Problem 1. From Ge atoms to a valley splitting

An electron in a Si well has two valleys at wavevectors ±k₀ along z, the [001] growth axis. Ge atoms sit at random on the sites of a diamond lattice with cubic edge a. Express the valley splitting through the positions of the Ge atoms and the slope E′ = dEc/dx of the conduction-band edge with Ge fraction x.

Lecturer: Give both valleys the same real envelope F, with ∫F² d³r = 1, and take the states F e^{ik₀z} and F e^{−ik₀z} as orthonormal. The Ge atoms add a potential U. Its diagonal elements are both ∫U F² d³r, so they shift the two valleys together. The off-diagonal element is

Δ = ∫ U F² e^{−2ik₀z} d³r.

With the common shift removed, the Hamiltonian has rows (0, Δ) and (Δ*, 0). Its eigenvalues are ±|Δ|, so the splitting is Ev = 2|Δ|.

Student: You know the band edge of an alloy, which is an average. How does that give you the potential of one atom?

Lecturer: Through a premise: each Ge atom acts as a point potential w δ(r − Rⱼ), with the same strength w within a valley and between valleys. A uniform alloy has x/Ω Ge atoms per volume, where Ω is the volume per site. Its mean potential is xw/Ω, and this must equal E′x. Hence w = E′Ω. The cubic cell of the diamond lattice holds 8 sites, so Ω = a³/8. E′ is taken as constant, at fixed lattice geometry.

Let nⱼ = 1 if site j holds Ge and nⱼ = 0 if it holds Si. Then

Δ = E′Ω Σⱼ nⱼ F(Rⱼ)² e^{−2ik₀zⱼ}, with Ω = a³/8.

Problem 2. The variance of a sum with phases

The occupations nⱼ are independent, and site j holds Ge with probability xⱼ. Find σ² = ⟨|δΔ|²⟩, where δΔ = Δ − ⟨Δ⟩.

Student: I expect k₀ in the answer. The phase e^{−2ik₀z} picks out one Fourier component of the disorder, after all.

Lecturer: Try two sites first. Write Aⱼ = E′Ω F(Rⱼ)² and δnⱼ = nⱼ − xⱼ. Then

|δΔ|² = A₁² δn₁² + A₂² δn₂² + 2A₁A₂ δn₁ δn₂ cos[2k₀(z₁ − z₂)].

The phase difference appears in the cross term. Independence gives ⟨δn₁ δn₂⟩ = ⟨δn₁⟩⟨δn₂⟩ = 0, so the cross term averages to zero. In the other two terms each phase has been multiplied by its own conjugate, which gives 1.

Student: And ⟨δnⱼ²⟩?

Lecturer: Since nⱼ is 0 or 1, nⱼ² = nⱼ. Therefore ⟨δnⱼ²⟩ = xⱼ − xⱼ² = xⱼ(1 − xⱼ). The same steps for any number of sites give

σ² = (E′Ω)² Σⱼ xⱼ(1 − xⱼ) F(Rⱼ)⁴.

Student: So if the Ge atoms attracted one another, k₀ would come back?

Lecturer: Yes. With correlations Cᵢⱼ = ⟨δnᵢ δnⱼ⟩ between different sites, the variance gains the terms AᵢAⱼCᵢⱼ e^{−2ik₀(zᵢ−zⱼ)}, summed over all pairs i ≠ j. Independent occupation sets every one of these terms to zero. Its disorder has the same mean strength at every wavevector, which is why k₀ drops out.

Problem 3. One atomic layer

Let F² = g(r) ρ(z), where r is the lateral distance from the dot's centre, ρ(z) = |ψ(z)|² is normalized along z, and

g(r) = exp(−r²/l²)/(πl²).

Find the sum of F⁴ over the sites of one (001) layer at height z.

Lecturer: A (001) layer of the diamond lattice is a square lattice of side s = a/√2, so it has 2/a² sites per area. If the sum over sites may be replaced by an integral,

Σ_layer F⁴ = ρ² (2/a²) ∫₀^∞ g² 2πr dr.

The integral is

[1/(π²l⁴)] ∫₀^∞ exp(−2r²/l²) 2πr dr = [1/(π²l⁴)] (πl²/2) = 1/(2πl²).

Hence Σ_layer F⁴ = ρ(z)²/(πa²l²).

Student: You replaced atoms by a continuum in a problem about individual atoms. Why is that allowed?

Lecturer: The randomness has already been averaged. What remains is a smooth function sampled on a regular lattice, and Poisson summation gives the error. Along one lattice axis, with any offset d of the sites,

s Σₘ exp[−2(ms + d)²/l²] = l √(π/2) {1 + 2 Σ_q exp[−π²q²l²/(2s²)] cos(2πqd/s)}, q = 1, 2, …

With s² = a²/2 the first correction is at most 2 exp(−π²l²/a²). For a dot with l = 15 nm and an assumed lattice edge a = 0.54 nm, the number π²l²/a² in the exponent is 7620. The offset d stands in the correction terms alone, so the lateral shift from one layer to the next has no effect at the accuracy of the integral.

Student: What if the dot is elliptical, with lengths l₁ and l₂ along two perpendicular lateral axes?

Lecturer: Then g is a product of two normalized Gaussians. The integral of the square of each is 1/(√(2π) l₁) or 1/(√(2π) l₂), and their product is 1/(2πl₁l₂). So l² is replaced by l₁l₂.

Problem 4. Stacking the layers

Let the Ge probability x(z) depend on height alone. Find σ² for the whole dot and its dependence on l.

Lecturer: Insert the layer sum into the variance:

σ² = E′² (a³/8)² [1/(πa²l²)] Σ_layers x(1 − x)ρ².

The layers are a/4 apart. If x(1 − x)ρ² varies slowly over that distance, the sum becomes (4/a) times an integral. The factors combine as

(a⁶/64) · [1/(πa²l²)] · (4/a) = a³/(16πl²),

and the result is

⟨|δΔ|²⟩ = (dEc/dx)² [a³/(16πl²)] ∫ x(z)[1 − x(z)] |ψ(z)|⁴ dz.

Student: Check the units for me. There is a volume over an area.

Lecturer: That leaves a length. The density |ψ|² is an inverse length, so ∫|ψ|⁴ dz is an inverse length too. With x dimensionless, E′² supplies the energy squared.

Student: A wider dot covers more Ge atoms. Should the disorder not add up to a larger coupling?

Lecturer: The number of covered sites grows as l², but the weight F² of each site falls as 1/l². The variance adds squared weights, so it goes as l² · (1/l²)² = 1/l². Its root σ goes as 1/l, at fixed ψ(z), x(z), E′ and a.

Student: Then the valley splitting goes as 1/l.

Lecturer: The disorder part does. The full second moment is

⟨Ev²⟩ = 4⟨|Δ|²⟩ = 4(|⟨Δ⟩|² + σ²).

For the mean coupling, the layer sum contains g rather than g². The integral of g over the plane is 1, so

⟨Δ⟩ = E′ (a/4) Σ_layers x(z) ρ(z) e^{−2ik₀z},

which has no l in it. The root-mean-square splitting therefore follows 1/l when |⟨Δ⟩| is much smaller than σ. That has to be checked for each well.

Problem 5. The vertical integral for a uniform well

A well of thickness L has the same Ge probability x everywhere. Hard walls fix its lowest vertical state, ψ = √(2/L) sin(πz/L) for 0 < z < L. Find σ.

Lecturer: With x constant, the factor x(1 − x) leaves the integral. Use sin⁴θ = 3/8 − (1/2)cos 2θ + (1/8)cos 4θ with θ = πz/L. Both cosines integrate to zero across the well, so

∫₀^L |ψ|⁴ dz = (4/L²)(3L/8) = 3/(2L).

The variance becomes

σ² = 3E′²a³x(1 − x)/(32πl²L).

Student: The well is made of layers. Did you lose something by integrating over z?

Lecturer: Put N layers at zⱼ = ja/4, j = 0, …, N − 1, with L = Na/4. The same identity applies to sin⁴(πj/N). For N > 2 both cosines also sum to zero, and the layer sum is 3N/8. This is the value that the integral gives, so nothing is lost in this well.

Student: I would like to see the averaging without a Fourier component in it.

Lecturer: Rewrite the result as

σ = E′ √[x(1 − x)/M], with M = 32πl²L/(3a³).

The Ge fraction of M independent, equally weighted sites has standard deviation √[x(1 − x)/M]. So M is the effective number of sites that the electron averages over. It is proportional to the volume l²L, and σ falls as one over the square root of that volume.

Problem 6. A Si well with uniform Ge content

Apply the result to a model Si well with 5 percent Ge throughout, N = 60 atomic layers and a circular dot with l = 15 nm. The assumed parameters are a = 0.54 nm, as before, E′ = 0.5 eV and k₀ = 0.85 × 2π/a. The hard walls fix ψ and are assigned no intervalley coupling of their own.

Student: Before any numbers: the content is uniform. How can a uniform well have a component at wavevector 2k₀?

Lecturer: The probability is uniform. Each dot holds one particular arrangement of Ge and Si atoms, and σ measures how the coupling varies among such arrangements.

The steps are:

Thickness: L = Na/4 = 8.10 nm.

Occupation variance: x(1 − x) = 0.0475.

Vertical integral: 3/(2L) = 0.185 nm⁻¹.

Effective number of sites: M = 3.88 × 10⁵.

Disorder coupling: σ = E′ √[x(1 − x)/M] = 0.175 meV.

Student: And the mean coupling? You said it has to be checked.

Lecturer: From one layer to the next the phase 2k₀z advances by 2k₀a/4 = k₀a/2, which is π × 0.85 here. For this well the mean is

⟨Δ⟩ = E′x (2/N) Σⱼ sin²(πj/N) e^{−ik₀aj/2}, j = 0, …, N − 1.

The sum gives |⟨Δ⟩| = 2.91 × 10⁻⁴ meV, less than a hundredth of σ. The contributions of successive layers nearly cancel in the mean.

The root-mean-square valley splitting is then

√⟨Ev²⟩ = 2√(|⟨Δ⟩|² + σ²) = 0.350 meV.

Student: The alloy also shifts the band edge by E′x = 25 meV. Why is that not the splitting?

Lecturer: That shift is the mean of the diagonal element from Problem 1. Both valleys receive it, so it cancels in their energy difference.

Student: If I double the Ge content to 10 percent, does the disorder coupling double?

Lecturer: No. At fixed ψ, l and E′ it follows √[x(1 − x)], which grows by a factor of 1.38.

Student: And if I widen the dot to l = 30 nm?

Lecturer: Then l doubles, M becomes four times as large, and σ halves to 0.0875 meV. The mean coupling keeps its value, and the root-mean-square splitting becomes 0.175 meV. In this model well the disorder sets the splitting at both dot sizes, and the splitting follows 1/l between them. These energies belong to the model, since they rest on the assumed a, E′ and k₀.

Widening the dot lowers the disorder coupling as 1/l, as the plot of σ against l shows for 5 and 10 percent Ge, with N = 60 layers and the same a and E′. On both curves σ halves between the marked lengths, l = 15 nm and l = 30 nm. Doubling the Ge content raises σ by the same factor of 1.38 at every l.

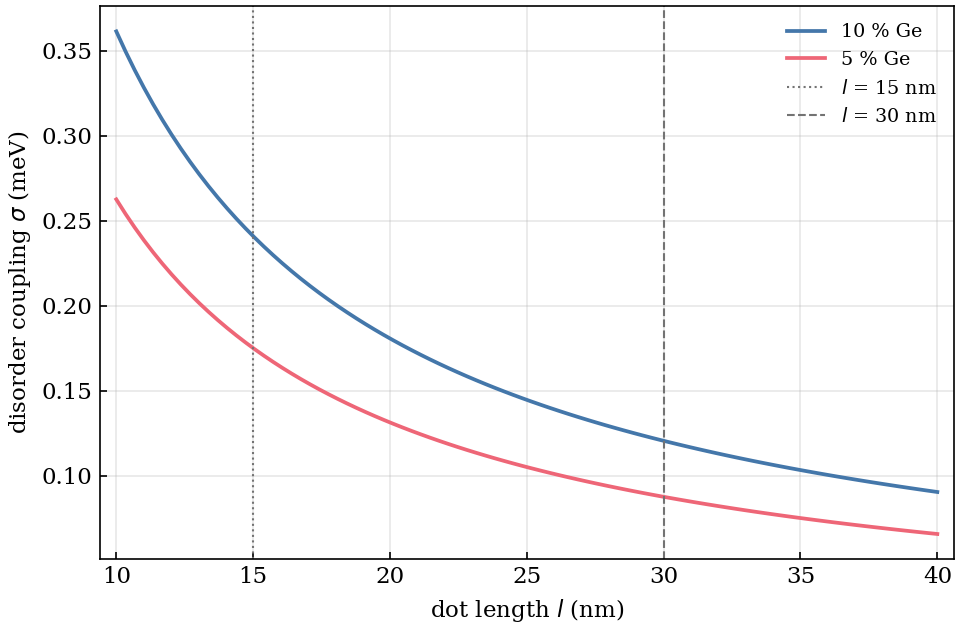

